# Etch depth per cycle under a thinning fluorocarbon film

## Premises

I consider a flat oxide surface etched in cycles. Each cycle deposits a fluorocarbon film of thickness $d_0$ and then activates it with argon ions, with oxygen added at a mole fraction $f$ of the gas. My results hold under four premises.

1. Deposition removes no oxide. During activation the film thins at a constant speed $v$, so $d(t)=d_0-vt$ in a cycle that starts from bare oxide.
2. Under a film of thickness $d>0$ the oxide recedes at the rate $r_0e^{-d/L}$, with constant $r_0$ and attenuation length $L$. Etching stops when the film is gone.
3. Oxygen raises the thinning speed as $v=v_0(1+f/f_*)$, where $f_*$ is the fraction that doubles it. It leaves $r_0$, $L$ and $d_0$ unchanged.
4. Activation lasts at least the clearing time $t_c=d_0/v$. I drop this premise in the last two sections.

For numbers I take a model system with the assumed parameters $r_0$ = 0.04 nm/s, $L$ = 0.8 nm, $v_0$ = 0.05 nm/s and $f_*$ = 2 %. All depths, times and oxygen fractions computed below are this model's. My reference film has $d_0$ = 1.2 nm.

## Dimensional analysis

The depth per cycle $E$ and the parameters $d_0$, $L$, $r_0$, $v$ are five quantities in two dimensions, length and time. Buckingham's theorem leaves three groups, which I choose as $E/L$, $r_0/v$ and $x=d_0/L$. The etch rate is proportional to $r_0$ and does not act back on the film, so $E$ is linear in $r_0$. This fixes the form $E=(r_0L/v)\,g(x)$.

To find $g$, I change the integration variable from time to film thickness:

$$E=\int_0^{t_c}r_0e^{-(d_0-vt)/L}\,dt=\frac{r_0}{v}\int_0^{d_0}e^{-\xi/L}\,d\xi=E_\infty\left(1-e^{-x}\right),\qquad E_\infty=\frac{r_0L}{v}.$$

Under premise 4, $E$ is a pure power of $r_0$ and of $v$, so neither has a crossover. The reference film has $x$ = 1.50 and reaches the fraction 0.777 of $E_\infty$.

## Film thickness and attenuation length

**Thin film or long attenuation length, $x\ll1$.** Expanding the exponential gives

$$E=\frac{r_0d_0}{v}\left(1-\frac{x}{2}+\frac{x^2}{6}-\dots\right).$$

The leading term is the unattenuated rate times the clearing time, linear in $d_0$ and independent of $L$. The first correction is the attenuation by the time-averaged thickness $d_0/2$.

**Thick film or short attenuation length, $x\gg1$.** The depth approaches $E_\infty$ from below, with relative deficit $e^{-x}$. The thickness integral shows why: thinning the last stretch, from any thickness $a$ to zero, etches $E_\infty(1-e^{-a/L})$, and all earlier thinning adds less than $E_\infty e^{-a/L}$. Extra film lengthens the clearing time linearly while its contribution to the depth falls exponentially.

**Crossover.** The asymptotes $E_\infty x$ and $E_\infty$ meet at $d_0=L$, where the depth is 0.632 of either. I call an asymptote adequate when $E$ falls short of it by at most the fraction $\varepsilon$ = 0.05. For the linear law I solve $(1-e^{-x})/x=1-\varepsilon$, which gives $x\simeq2\varepsilon$ to leading order and $x$ = 0.103 numerically. For the plateau I need $x\ge\ln(1/\varepsilon)$ = 3.00. The model is therefore linear up to $d_0$ = 0.0828 nm and saturated from 2.40 nm, two thicknesses a factor of 29 apart.

**Local exponents.** Logarithmic differentiation gives

$$S_d=\frac{\partial\ln E}{\partial\ln d_0}=\frac{x}{e^x-1},\qquad S_L=\frac{\partial\ln E}{\partial\ln L}=1-S_d.$$

For small $x$, $S_d=1-x/2+\dots$, and for large $x$, $S_d=xe^{-x}(1+e^{-x}+\dots)$. The two exponents are equal at $x$ = 1.26, beyond which $E$ responds more to a relative change of $L$ than of $d_0$. A small relative error in the deposited thickness reaches the depth multiplied by 0.431 for the reference film, and by 0.158 at the onset of saturation.

## Oxygen fraction

With $y=f/f_*$, premise 3 gives $E(f)=E(0)/(1+y)$. Its two limits are

$$\frac{E(f)}{E(0)}=1-y+\dots\quad(y\ll1),\qquad \frac{E(f)}{E(0)}=\frac1y\left(1-\frac1y+\dots\right)\quad(y\gg1).$$

Since $f<1$, the second regime requires $f_*\ll1$. The crossover lies at $f=f_*$, where the depth is halved. Oxygen lowers the initial slope $r_0/v$ and the plateau $E_\infty$ by the same factor, so the thickness crossover stays at $d_0=L$. For the reference film I obtain:

| $f$ (%) | $v$ (nm/s) | $t_c$ (s) | $E_\infty$ (nm) | $E$ (nm) |
|---|---|---|---|---|
| 0 | 0.0500 | 24 | 0.640 | 0.497 |
| 2 | 0.100 | 12 | 0.320 | 0.249 |
| 4 | 0.150 | 8 | 0.213 | 0.166 |
| 8 | 0.250 | 4.80 | 0.128 | 0.0994 |

The mean rate during clearing, $E/t_c=r_0(1-e^{-x})/x$, is 0.0207 nm/s in every row. Oxygen thus reduces the depth by shortening the time for which the film is present.

To hold a target depth $E_t$ as oxygen is added, I invert the depth formula. With $u=E_t/E_\infty$,

$$d_0=-L\ln(1-u)=\frac{E_tv}{r_0}\left(1+\frac u2+\dots\right).$$

A solution requires $u<1$, that is $f<f_{\max}=f_*\left[r_0L/(v_0E_t)-1\right]$. In these terms

$$d_0=L\ln\frac{f_*+f_{\max}}{f_{\max}-f},$$

which diverges logarithmically at $f_{\max}$. For $E_t$ = 0.2 nm the limit is $f_{\max}$ = 4.40 %. The film needed grows from 0.300 nm without oxygen to 2.22 nm at 4 %.

## Finite activation time

I now end activation after a fixed time $\tau$, which adds the group $s=v\tau/L$. For $s\ge x$ the film clears and the results above stand. For $s<x$ I stop the time integral at $\tau$, and the first cycle etches

$$E_1=E_\infty e^{-x}\left(e^s-1\right)=r_0\tau e^{-x}\left(1+\frac s2+\frac{s^2}{6}+\dots\right).$$

As $v\to0$ this tends to $r_0\tau e^{-x}$, the depth etched under a static film, so the $1/v$ divergence disappears. Just short of clearing, with $\delta=x-s\ll1$, the lost depth is

$$E-E_1=E_\infty\left(1-e^{-\delta}\right)=r_0(t_c-\tau)\left(1-\frac\delta2+\dots\right).$$

**Varying oxygen.** Every term of the series in $s$ is positive, so $E_1$ rises with $v$ until the film just clears, at $v=d_0/\tau$. Beyond that speed the depth falls as $1/v$. Provided $d_0>v_0\tau$, the depth therefore peaks at

$$f_c=f_*\left(\frac{d_0}{v_0\tau}-1\right),\qquad E_{\mathrm{peak}}=r_0\tau\,\frac{1-e^{-x}}{x}.$$

For the reference film and $\tau$ = 10 s, the first-cycle depth rises from 0.124 nm without oxygen to 0.207 nm at $f_c$ = 2.80 %.

The first-cycle depth is plotted against $f$ for the reference film, $d_0$ = 1.2 nm, with $\tau$ = 10 s and with half that time. Each curve rises until the film just clears, then follows the falling curve $E(0)/(1+f/f_*)$ of a film that is always cleared. Halving $\tau$ halves the peak depth and moves the peak from 2.80 % to 7.60 % oxygen.

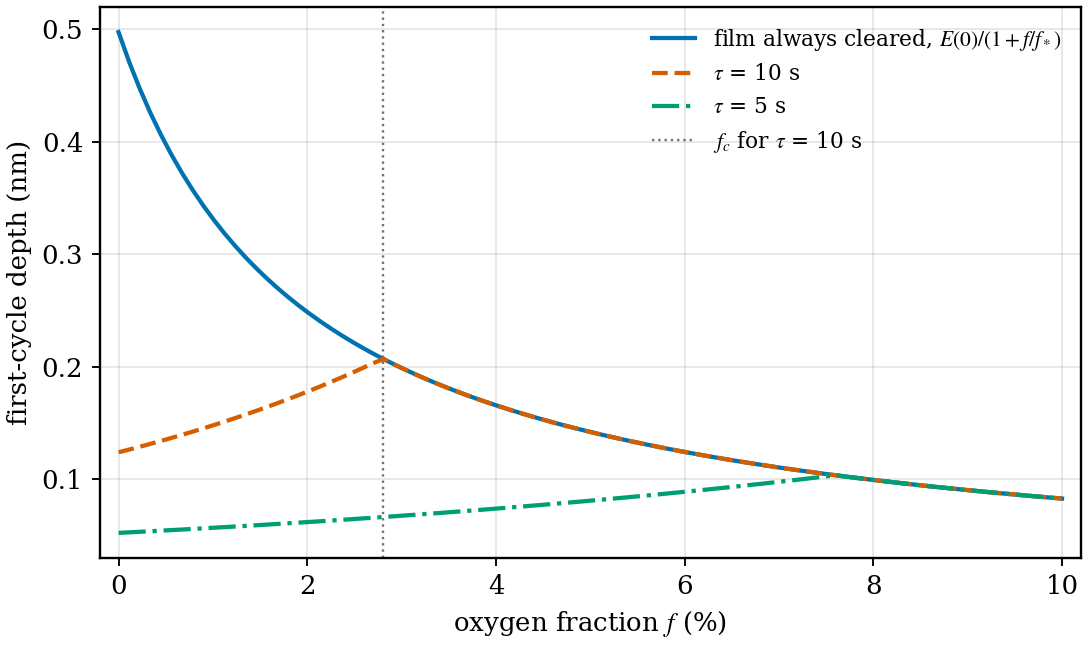

**Varying thickness.** At fixed $v$ and $\tau$ the depth rises until $d_0=v\tau$ and then falls as $e^{-x}$. Films that are both saturated and cleared occupy the window

$$L\ln(1/\varepsilon)\le d_0\le v\tau.$$

At my activation time this window opens at $f$ = 7.59 %, where the plateau is $E_\infty$ = 0.134 nm.

## Repeated cycles below the clearing threshold

For $f<f_c$ each cycle leaves an additional thickness $d_0-v\tau=L\delta$. I take each deposition to add $d_0$ regardless of the residue. Cycle $n$ then begins activation at $d_0+(n-1)L\delta$, so

$$E_n=E_1e^{-(n-1)\delta},\qquad \sum_{n=1}^\infty E_n=\frac{E_1}{1-e^{-\delta}}.$$

The total is $E_1(1/\delta+1/2+\dots)$ for small $\delta$ and $E_1(1+e^{-\delta}+\dots)$ for large $\delta$. The leading terms cross at $\delta=1$, a residue of one attenuation length per cycle. Without oxygen my reference case has $\delta$ = 0.875, and an unlimited number of cycles removes a total of 0.213 nm. A depth that repeats from cycle to cycle therefore requires $f\ge f_c$, and at fixed $d_0$ and $\tau$ it is largest at $f=f_c$.